\section*{The Bloch equation and the thermal density matrix of a free particle}

\subsection*{Conventions and statement}

\paragraph{At ``$\hat\rho=e^{-\beta H}$''.}
Here $\beta=1/(k_BT)>0$ and $h=2\pi\hbar$. The operator $\hat\rho(\beta)=e^{-\beta H}$ is unnormalised: where the partition function $Z=\operatorname{Tr}\hat\rho$ is finite, the thermal state is $\hat\rho/Z$. The density matrix $\rho(\mathbf r,\mathbf r';\beta)=\langle\mathbf r|\hat\rho|\mathbf r'\rangle$ in $d$ dimensions is the kernel defined by
\begin{equation}
(\hat\rho f)(\mathbf r)=\int\rho(\mathbf r,\mathbf r';\beta)\,f(\mathbf r')\,\mathrm d^dr'
\label{eq:kernel}
\end{equation}
for wave functions of finite norm, $\|f\|^2=\int|f|^2\,\mathrm d^dr$. It therefore has the dimension of an inverse volume. A free particle has mass $m$, no internal states, and the Hamiltonian
\begin{equation}
H=-D\nabla^2,\qquad D=\frac{\hbar^2}{2m}.
\label{eq:H}
\end{equation}
It moves in all of space until a box is introduced. Its thermal wavelength is defined by
\begin{equation}
\lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad
\lambda^2=\frac{2\pi\hbar^2\beta}{m}=4\pi D\beta .
\label{eq:lambda}
\end{equation}

\paragraph{At ``differentiate with respect to $\beta$''.}
Let $H$ be self-adjoint, bounded below and independent of $\beta$. By the spectral theorem, $\hat\rho$ multiplies the component of energy $E$ by $e^{-\beta E}$. For $\beta>0$ the first two derivatives of this factor, $-Ee^{-\beta E}$ and $E^2e^{-\beta E}$, are bounded on the spectrum, so the operator can be differentiated even when $H$ is unbounded. As $\beta\to0^+$ the factor stays bounded and tends to 1 at each $E$. Dominated convergence then supplies the initial condition, and we have the Bloch equation
\begin{equation}
\frac{\partial\hat\rho}{\partial\beta}=-H\hat\rho,\qquad
\lim_{\beta\to0^+}\|\hat\rho f-f\|=0 .
\label{eq:blochop}
\end{equation}
For the free particle its position representation is
\begin{equation}
\frac{\partial\rho}{\partial\beta}=D\nabla_{\mathbf r}^2\rho,\qquad
\rho(\mathbf r,\mathbf r';0)=\delta(\mathbf r-\mathbf r').
\label{eq:bloch}
\end{equation}
The Laplacian acts on the first argument, and the delta function is shorthand for the limit in \eqref{eq:blochop}.

\paragraph{At ``the result is''.}
With $\mathbf s=\mathbf r-\mathbf r'$ and $s=|\mathbf s|$, the kernel to be derived is
\begin{equation}
\rho(\mathbf r,\mathbf r';\beta)=\frac{1}{\lambda^d}\exp\!\left(-\frac{\pi s^2}{\lambda^2}\right).
\label{eq:result}
\end{equation}
Each route also gives $Z=V/\lambda^d$, in the sense that $Z\lambda^d/V\to1$ for a cube of side $L$ and volume $V=L^d$ as $L/\lambda\to\infty$. Both use the real Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-au^2}\,\mathrm du=\sqrt{\frac{\pi}{a}},\qquad a>0,
\label{eq:gauss}
\end{equation}
whose square is $2\pi\int_0^\infty ue^{-au^2}\,\mathrm du=\pi/a$ in plane polar coordinates.

\subsection*{First derivation: summing over eigenstates}

\paragraph{At ``insert a complete set of states''.}
Take the plane waves $\langle\mathbf r|\mathbf k\rangle=(2\pi)^{-d/2}e^{i\mathbf k\cdot\mathbf r}$. With this normalisation, Plancherel's theorem states that $\int|\mathbf k\rangle\langle\mathbf k|\,\mathrm d^dk$ is the identity. Each plane wave has energy $Dk^2$, so $\hat\rho$ multiplies it by $e^{-\beta Dk^2}$, and
\begin{equation}
\rho(\mathbf r,\mathbf r';\beta)=\int\frac{\mathrm d^dk}{(2\pi)^d}\,
e^{-\beta Dk^2+i\mathbf k\cdot\mathbf s}.
\label{eq:fourier}
\end{equation}
The integral converges absolutely because $\beta D>0$. Both $k^2$ and $\mathbf k\cdot\mathbf s$ are sums over Cartesian components, so \eqref{eq:fourier} is a product of $d$ integrals of the form
\begin{equation}
J(x)=\int_{-\infty}^{\infty}\frac{\mathrm dk}{2\pi}\,e^{-ak^2+ikx},\qquad a=\beta D,
\label{eq:J}
\end{equation}
where $x$ is one component of $\mathbf s$.

\paragraph{At ``complete the square''.}
The exponent is
\begin{equation}
-ak^2+ikx=-a\left(k-\frac{ix}{2a}\right)^2-\frac{x^2}{4a}.
\label{eq:square}
\end{equation}
The new variable $z=k-ix/(2a)$ runs along a line parallel to the real axis, so \eqref{eq:gauss} does not yet apply. Join that line to the real axis by vertical segments at $\operatorname{Re}z=\pm R$. The function $e^{-az^2}$ is entire, and by Cauchy's theorem its integral round the rectangle vanishes. Each vertical segment has length $|x|/(2a)$, and on it $|e^{-az^2}|\le e^{-aR^2+x^2/(4a)}$. These segments contribute nothing as $R\to\infty$, so the integrals along the two horizontal lines are equal. Hence
\begin{equation}
J(x)=\frac{1}{2\pi}\sqrt{\frac{\pi}{a}}\;e^{-x^2/(4a)}
=\frac{1}{\lambda}\,e^{-\pi x^2/\lambda^2},
\label{eq:Jresult}
\end{equation}
where the last step uses $4\pi a=\lambda^2$. The product over the $d$ components is \eqref{eq:result}.

\paragraph{At ``take the trace''.}
The diagonal of \eqref{eq:result} is the constant $\lambda^{-d}$, whose integral over all space diverges. A finite $Z$ needs a finite volume. Take a cube of side $L$ with periodic boundary conditions. Each component of $\mathbf k$ is then $2\pi n/L$ with integer $n$, and it contributes $\beta D(2\pi n/L)^2=\pi n^2\lambda^2/L^2$ to $\beta E$. The sum over levels factorises:
\begin{equation}
Z=\left[\theta\!\left(\frac{\lambda^2}{L^2}\right)\right]^d,\qquad
\theta(y)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2y}.
\label{eq:Zlevels}
\end{equation}

\paragraph{At ``replace the sum by an integral''.}
The terms decrease with $|n|$. A term with $n\ge1$ therefore lies between the integrals of the same Gaussian over $[n,n+1]$ and over $[n-1,n]$. Add these inequalities for both signs of $n$ and include the term $n=0$, which equals 1. Since the integral over the whole line is $L/\lambda$ by \eqref{eq:gauss},
\begin{equation}
\left|\,\theta\!\left(\frac{\lambda^2}{L^2}\right)-\frac{L}{\lambda}\right|\le1 .
\label{eq:bound1}
\end{equation}
Division by $L/\lambda$ shows that $Z\lambda^d/V\to1$ as $L/\lambda\to\infty$.

\subsection*{Second derivation: solving the Bloch equation in position space}

\paragraph{At ``try a scaling form''.}
Problem \eqref{eq:bloch} is unchanged by translations and by rotations or reflections about $\mathbf r'$, so we seek a smooth solution $\rho(s,\beta)$. There is a further symmetry. If $\rho(s,\beta)$ is a solution and $c>0$, so is $c^d\rho(cs,c^2\beta)$: both sides of the equation gain the same factor $c^2$, and $c^d\delta(c\mathbf s)=\delta(\mathbf s)$. A function unchanged by this map has the form
\begin{equation}
\rho=\ell^{-d}F(\xi),\qquad \xi=\frac{s}{\ell},\qquad \ell=\sqrt{D\beta}.
\label{eq:ansatz}
\end{equation}
Using $\partial\ell/\partial\beta=\ell/(2\beta)$ and the radial Laplacian $\partial_s^2+(d-1)s^{-1}\partial_s$, we find
\begin{equation}
\frac{\partial\rho}{\partial\beta}=-\frac{\xi F'+d\,F}{2\beta\,\ell^{d}},\qquad
D\nabla^2\rho=\frac{1}{\beta\,\ell^{d}}\left(F''+\frac{d-1}{\xi}F'\right).
\label{eq:sides}
\end{equation}
When the two are equated, $\beta$ drops out and an ordinary differential equation remains:
\begin{equation}
F''+\frac{d-1}{\xi}F'+\frac12\left(\xi F'+d\,F\right)=0 .
\label{eq:ode}
\end{equation}

\paragraph{At ``discard the second solution''.}
Multiplied by $\xi^{d-1}$, equation \eqref{eq:ode} becomes a total derivative,
\begin{equation}
\frac{\mathrm d}{\mathrm d\xi}\left[\xi^{d-1}\left(F'+\frac{\xi}{2}F\right)\right]=0 .
\label{eq:first}
\end{equation}
The square bracket is thus a constant. A smooth function of $\mathbf s$ with the assumed symmetry has finite $F(0)$ and $F'(0)=0$, so the constant is zero for every $d\ge1$. This removes the second solution and leaves $F'=-\xi F/2$, that is, $F=Ae^{-\xi^2/4}$.

The integral of \eqref{eq:ansatz} over space is independent of $\beta$ and equals $A(4\pi)^{d/2}$ by \eqref{eq:gauss}. The delta function has unit integral, so $A=(4\pi)^{-d/2}$. The candidate solution is
\begin{equation}
G(s,\beta)=(4\pi D\beta)^{-d/2}\exp\!\left(-\frac{s^2}{4D\beta}\right),
\label{eq:G}
\end{equation}
which by \eqref{eq:lambda} is the right side of \eqref{eq:result}. To identify it with the kernel of $\hat\rho$ we must check the initial condition and prove uniqueness.

\paragraph{At ``it tends to a delta function''.}
Let $u$ be the function obtained by using $G$ as the kernel in \eqref{eq:kernel}. The substitution $\mathbf r'=\mathbf r-\lambda\mathbf y$ gives
\begin{equation}
u(\mathbf r,\beta)=\int e^{-\pi y^2}f(\mathbf r-\lambda\mathbf y)\,\mathrm d^dy .
\label{eq:u}
\end{equation}
The weight $e^{-\pi y^2}$ has unit integral, so Minkowski's inequality yields
\begin{equation}
\|u-f\|\le\int e^{-\pi y^2}\,\bigl\|f(\,\cdot-\lambda\mathbf y)-f\bigr\|\,\mathrm d^dy .
\label{eq:mink}
\end{equation}
The norm under the integral is at most $2\|f\|$. It tends to zero with $\lambda$ at each $\mathbf y$, because translation is continuous on square-integrable functions. By dominated convergence $\|u-f\|\to0$ as $\beta\to0^+$, as \eqref{eq:blochop} requires.

\paragraph{At ``the solution is unique''.}
For $\beta>0$ the Gaussian $G$ and its derivatives are integrable. By Young's inequality for convolutions, $u$ and its derivatives are then square integrable, and $\partial u/\partial\beta=-Hu$. By \eqref{eq:blochop} the function $\hat\rho f$ obeys the same equation with the same initial value. For the difference $w=u-\hat\rho f$, integration by parts gives
\begin{equation}
\frac{\mathrm d}{\mathrm d\beta}\|w\|^2
=2D\operatorname{Re}\int w^*\nabla^2w\,\mathrm d^dr
=-2D\int|\nabla w|^2\,\mathrm d^dr\le0 .
\label{eq:unique}
\end{equation}
A nonnegative quantity that starts at zero and cannot increase remains zero. Thus $u=\hat\rho f$ for every $f$, and $G$ is the kernel of $\hat\rho$. This proves \eqref{eq:result} a second time.

\paragraph{At ``put the particle in a box''.}
On the periodic cube, add the images of the source:
\begin{equation}
\rho_L(\mathbf r,\mathbf r';\beta)=\sum_{\mathbf n}G\bigl(|\mathbf s+\mathbf nL|,\beta\bigr),
\label{eq:images}
\end{equation}
where $\mathbf n$ runs over all vectors with $d$ integer components. The series and its derivatives converge uniformly on the cube at fixed $\beta>0$, so $\rho_L$ is periodic and obeys the differential equation in \eqref{eq:bloch}. For periodic $f$, the integral of $\rho_Lf$ over the cube unfolds into \eqref{eq:u}. The arguments \eqref{eq:mink} and \eqref{eq:unique} then hold with norms taken over the cube, since the surface terms on opposite faces cancel.

Hence $\rho_L$ is the density matrix of the box. It is the continuous kernel of a positive operator, so by Mercer's theorem the trace is the integral of its diagonal:
\begin{equation}
Z=\frac{V}{\lambda^d}\left[\theta\!\left(\frac{L^2}{\lambda^2}\right)\right]^d .
\label{eq:Zimages}
\end{equation}
The term $\mathbf n=0$ gives $V/\lambda^d$. To bound the rest, put $q=e^{-\pi L^2/\lambda^2}$ and use $q^{n^2}\le q^{|n|}$. The geometric series gives
\begin{equation}
1<\frac{Z\lambda^d}{V}\le\left(\frac{1+q}{1-q}\right)^d ,
\label{eq:bound2}
\end{equation}
so $Z\lambda^d/V\to1$ again, now with an error bounded by a Gaussian in $L/\lambda$. Equations \eqref{eq:Zlevels} and \eqref{eq:Zimages} are the same trace computed in two ways. Equating them proves Jacobi's identity
\begin{equation}
\theta(y)=y^{-1/2}\,\theta(1/y),\qquad y>0 .
\label{eq:jacobi}
\end{equation}

\subsection*{Real time and imaginary-time paths}

\paragraph{At ``set $t=-i\hbar\beta$''.}
Let $\beta$ be complex with $\operatorname{Re}\beta>0$. Since $H\ge0$, the matrix elements of $e^{-\beta H}$ are analytic in this half-plane. So are those of the kernel \eqref{eq:G}, with the principal branch of the power, because $\operatorname{Re}(1/\beta)>0$ keeps the Gaussian decaying. The two agree on the positive axis, and by the identity theorem they agree throughout the half-plane.

Now put $\beta=\epsilon+it/\hbar$ with real $t\ne0$ and let $\epsilon\to0^+$. Then $e^{-\beta H}f$ tends in norm to $e^{-iHt/\hbar}f$. The modulus of the kernel stays below $(4\pi D|t|/\hbar)^{-d/2}$, so for $f$ both integrable and square integrable the limit can be taken under the integral in \eqref{eq:kernel}. The kernel of $e^{-iHt/\hbar}$, the propagator, is therefore
\begin{equation}
K(\mathbf r,\mathbf r';t)=\left(\frac{m}{2\pi i\hbar t}\right)^{d/2}
\exp\!\left(\frac{ims^2}{2\hbar t}\right).
\label{eq:K}
\end{equation}
The limit fixes the phase of the prefactor as $e^{-i\pi d/4}$ for $t>0$ and $e^{i\pi d/4}$ for $t<0$. The half-plane $\operatorname{Re}\beta>0$ corresponds to $\operatorname{Im}t<0$, and continuation into it gives
\begin{equation}
\rho(\mathbf r,\mathbf r';\beta)=K(\mathbf r,\mathbf r';-i\hbar\beta).
\label{eq:wick}
\end{equation}
The opposite sign would put $e^{+\beta Dk^2}$ into \eqref{eq:fourier}, and that integral would diverge.

\paragraph{At ``slice the interval $\hbar\beta$''.}
Write $e^{-\beta H}=(e^{-\beta H/N})^N$. Each factor has the kernel \eqref{eq:result} with $\lambda^2$ replaced by $\lambda^2/N$. With $\mathbf r_0=\mathbf r'$, $\mathbf r_N=\mathbf r$ and $\Delta\tau=\hbar\beta/N$,
\begin{equation}
\rho=\left(\frac{N}{\lambda^2}\right)^{Nd/2}\int e^{-S_N/\hbar}\prod_{j=1}^{N-1}\mathrm d^dr_j,
\qquad
S_N=\sum_{j=1}^{N}\frac{m\,|\mathbf r_j-\mathbf r_{j-1}|^2}{2\,\Delta\tau}.
\label{eq:path}
\end{equation}
This is the imaginary-time path integral, and it has the same value for every $N$. Its normalisation was taken from \eqref{eq:result}, so it is a consequence of the two derivations.

Consider a closed path that starts and ends at $\mathbf r_0$. At imaginary time $\eta\hbar\beta$, with $0<\eta<1$, its displacement $\mathbf s$ from $\mathbf r_0$ has the probability density $G(s,\eta\beta)\,G(s,(1-\eta)\beta)/G(0,\beta)$. The exponents add to $-\pi s^2/[\eta(1-\eta)\lambda^2]$, so each Cartesian component has variance
\begin{equation}
\sigma^2(\eta)=\eta(1-\eta)\,\frac{\lambda^2}{2\pi}.
\label{eq:bridge}
\end{equation}
The spread is greatest halfway round, where $\sigma=\lambda/\sqrt{8\pi}$.

\subsection*{What each route assumes}

\paragraph{At ``free particle''.}
Both routes assume one nonrelativistic particle with the Hamiltonian \eqref{eq:H}, a constant mass $m>0$ and $\beta>0$. The zero of energy is the state of rest; adding a constant $U$ to $H$ multiplies $\rho$ and $Z$ by $e^{-\beta U}$. If the particle has internal states whose Hamiltonian is independent of the centre-of-mass motion, the exponential factorises. Equation \eqref{eq:result} is then the centre-of-mass factor, and $Z$ is multiplied by the internal partition function. Neither route includes interactions or exchange between particles.

\paragraph{At the first route.}
This route assumes that the eigenstates are known and complete. Translation invariance supplies them, because it makes $H$ diagonal in $\mathbf k$. Equation \eqref{eq:fourier} therefore holds with $Dk^2$ replaced by any real dispersion $E(\mathbf k)$ that is bounded below and has integrable $e^{-\beta E(\mathbf k)}$. The quadratic form enters afterwards, in the factorisation and in \eqref{eq:square}. No differential equation in $\beta$ is solved, so no uniqueness theorem is needed. The partition function comes from counting levels.

\paragraph{At the second route.}
This route uses no eigenfunctions and no Fourier transform. It assumes the Bloch equation with its initial condition, and that $H$ is a constant multiple of the Laplacian, which gives the symmetries behind \eqref{eq:ansatz}. The scaling form and the smoothness at the origin serve to find a candidate, and \eqref{eq:unique} justifies them afterwards. That step needs $D>0$, square-integrable solutions and vanishing surface terms. The partition function comes from the diagonal of a sum over images.

\paragraph{At ``the volume $V$''.}
Both routes used periodic boundaries for $Z$. With hard walls the wave numbers are $\pi n/L$ with $n\ge1$, and the level sum along one axis is $\frac12[\theta(\lambda^2/4L^2)-1]$. Identity \eqref{eq:jacobi} turns this into
\begin{equation}
Z_{\mathrm{wall}}=\left[\frac{L}{\lambda}\,\theta\!\left(\frac{4L^2}{\lambda^2}\right)-\frac12\right]^d
=\frac{V}{\lambda^d}\left[1-\frac{d\,\lambda}{2L}+O\!\left(\frac{\lambda^2}{L^2}\right)\right].
\label{eq:wall}
\end{equation}
The limit $V/\lambda^d$ is the same for the two boundary conditions. Hard walls approach it from below with a correction of first order in $\lambda/L$, while periodic boundaries approach it from above within the bound \eqref{eq:bound2}.

The passage to the limit $V/\lambda^d$ is plotted for $d=3$ as $Z\lambda^3/V$ against $L/\lambda$, with the periodic result \eqref{eq:Zimages} beside its bound \eqref{eq:bound2} and the hard-wall result \eqref{eq:wall} beside its first-order form $1-3\lambda/(2L)$. The periodic curve is indistinguishable from 1 by $L=2\lambda$, whereas the hard-wall curve rises slowly and joins its first-order form only for $L\gg\lambda$. At the marked value $L/\lambda=$ 7.27, that of the hydrogen example below, hard walls still give only 0.81 of the limit.

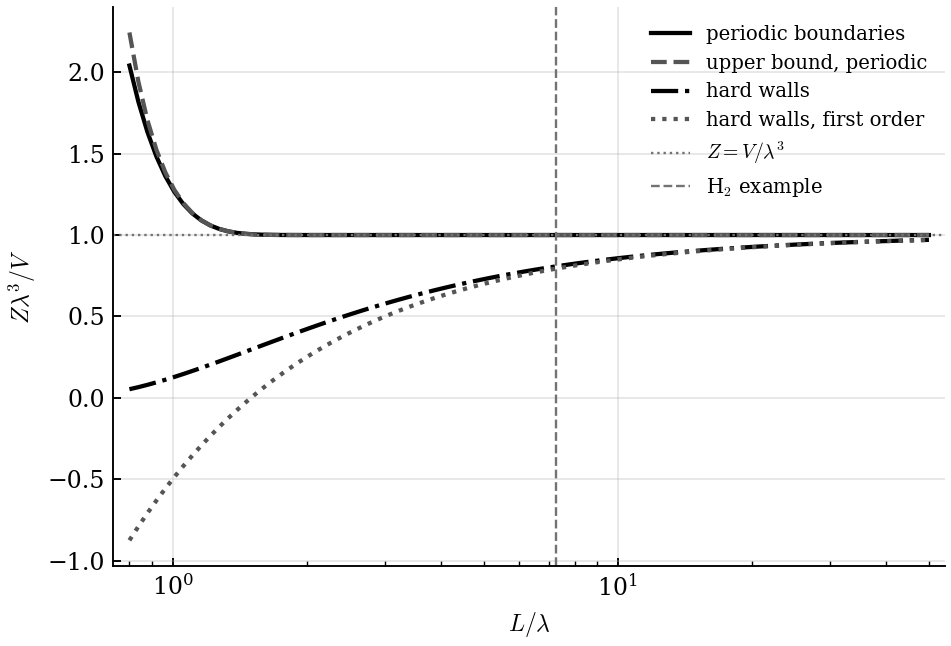

\subsection*{The sizes involved}

\paragraph{At ``hydrogen gas''.}
Model the centre of mass of an H$_2$ molecule as a free particle of mass 2.016 amu at $T=$ 20 K, with $d=3$. Equation \eqref{eq:lambda} gives $\lambda=$ 0.275 nm, and the imaginary-time interval is $\hbar\beta=$ 0.382 ps. The density matrix falls to half its diagonal value at $s=\lambda\sqrt{(\ln2)/\pi}$, which is 0.129 nm. By \eqref{eq:bridge}, a closed path has a root-mean-square displacement of 0.0548 nm along each axis at its midpoint.

In a cube of side 2 nm the ratio $L/\lambda$ is 7.27, and $V/\lambda^3=$ 385. The periodic level sum \eqref{eq:Zlevels} gives 385, the same to the printed figures. Hard walls give 311, which is lower by 19 per cent. In a periodic cube of side $L=\lambda$, where $V/\lambda^3=1$, the images raise $Z$ to 1.28.

\paragraph{At ``a two-dimensional channel''.}
For $d=2$, take electrons in a model semiconductor channel with one parabolic band minimum, two spin states and an assumed effective mass of 0.5 electron masses. At 300 K the thermal wavelength is 6.09 nm. Measure the energy $E$ and the chemical potential $\mu$ from the band edge, and assume noninteracting electrons with Boltzmann occupations $e^{\beta(\mu-E)}$. Their mean number is then $2e^{\beta\mu}Z$. For $L/\lambda\to\infty$ the number per unit area is
\begin{equation}
n_s=N_c\,e^{\beta\mu},\qquad N_c=\frac{2}{\lambda^2}.
\label{eq:Nc}
\end{equation}
The effective density of states $N_c$ is thus the diagonal of the density matrix \eqref{eq:result} times the number of spin states. For this model it is 0.0540 nm$^{-2}$.